An electron with zero angular momentum moves inside a sphere with a hard wall. At the centre sits a square well of depth $V_0$, and the potential is zero between the well and the wall. The levels follow from matching the inner and outer waves exactly. Two lengths are missing from the plot: the radius $R$ of the sphere and the radius $a$ of the well. Both can be recovered from the curves.

Atomic units are used, so $E=k^2/2$ outside the well. The horizontal coordinate is called $K=\sqrt{2V_0}$, and $u(r)$ is $r$ times the radial wavefunction.

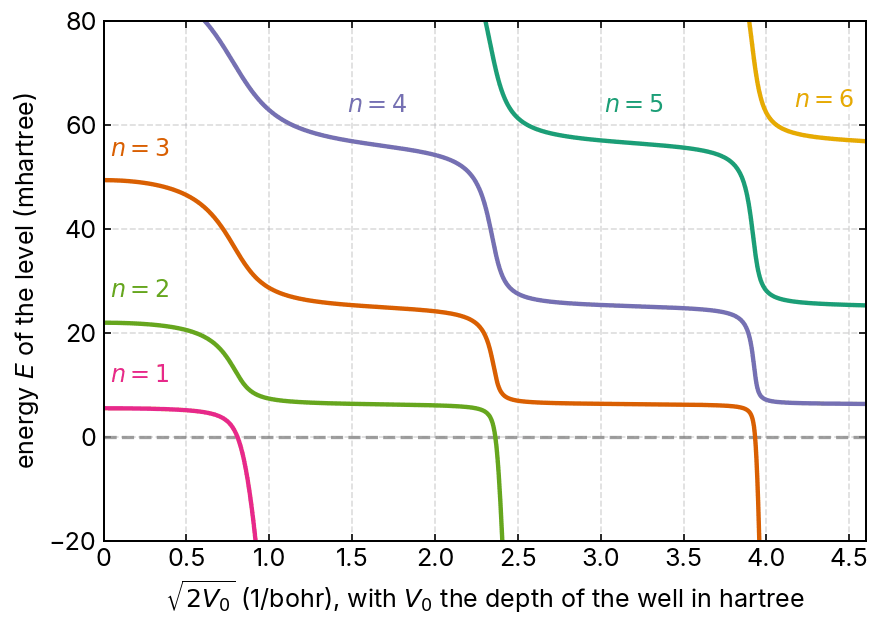

**1. How large is the sphere?**

Use the left edge, where the well has vanished. There $u=\sin kr$ must be zero at the wall, so level $n$ fits $n$ half-waves into $R$:

$$R=\frac{n\pi}{\sqrt{2E_n}} .$$

Take the starting height of the $n=3$ curve, which can be read with a smaller relative error than the two below it. Converted from mhartree to hartree and inserted, it gives $R\approx30$ bohr.

**2. How wide is the well?**

Follow the dashed line at $E=0$. Here the inner wave is $\sin Kr$, while the outer wave has no curvature: it is a straight line running down to zero at the distant wall. The line is nearly flat, so the inner wave must arrive at $r=a$ close to an extremum. This happens near $Ka=\pi/2,\ 3\pi/2,\ 5\pi/2$, and each time one more level drops below zero.

Successive crossings are therefore about $\pi/a$ apart. The $n=1$ curve crosses at 0.81 and the $n=3$ curve at 3.93, two intervals further on:

$$a\approx\frac{2\pi}{3.93-0.81}=2.01\ \text{bohr}.$$

The $n=2$ crossing should lie halfway between them, which the figure lets you check.

**3. The first crossing alone, with $Ka=\pi/2$, gives $a=1.94$ bohr. Where does the difference come from?**

It comes from the wall. The straight outer line slopes slightly downwards, so the inner wave must already have passed its maximum at $r=a$. Matching $u'/u$ gives

$$K\cot Ka=-\frac{1}{R-a},\qquad\text{hence}\qquad Ka\approx\frac{\pi}{2}+\frac{1}{K(R-a)} .$$

With $R-a\approx28$ bohr, the extra term at $K=0.81$ is 0.044, and

$$a\approx\frac{1.571+0.044}{0.81}=1.99\ \text{bohr}.$$

The well must be a little deeper to bring a level to zero in this sphere than to bind an electron in open space. The correction to $Ka$ falls as $1/K$, so later crossings are displaced less. This also shortens the spacing used in question 2 slightly, which is why that estimate came out a trifle high.

**4. Can $a$ be found from positive energies alone, using the height of a plateau?**

Go to the $n=4$ curve, midway between the places where $n=1$ and $n=2$ cross the dashed line. There $Ka$ is close to $\pi$: the well holds one complete half-wave, and $u$ has a node almost exactly at its edge. The remaining three half-waves fill the shell from $a$ to $R$, so

$$R-a\approx\frac{3\pi}{\sqrt{2E_{\text{plateau}}}} .$$

The height you read there gives about 28 bohr, and subtraction from $R$ returns $a\approx2$ bohr.

Now compare this plateau with the start of the $n=3$ curve. Both states have three half-waves outside the well region or, at zero depth, in the whole sphere. The plateau is higher because its three half-waves have less room. For this outer wave, an attractive well acts like an impenetrable ball of radius $a$.

The method is sound but less precise. An error of 1 mhartree in the plateau height changes $R-a$ by about 0.25 bohr. That is under one per cent of the shell's thickness, but more than a tenth of $a$. The crossings fix the well radius better because they respond to the phase $Ka$ gathered inside it, whereas the plateau gives $a$ only as a small difference between two large lengths.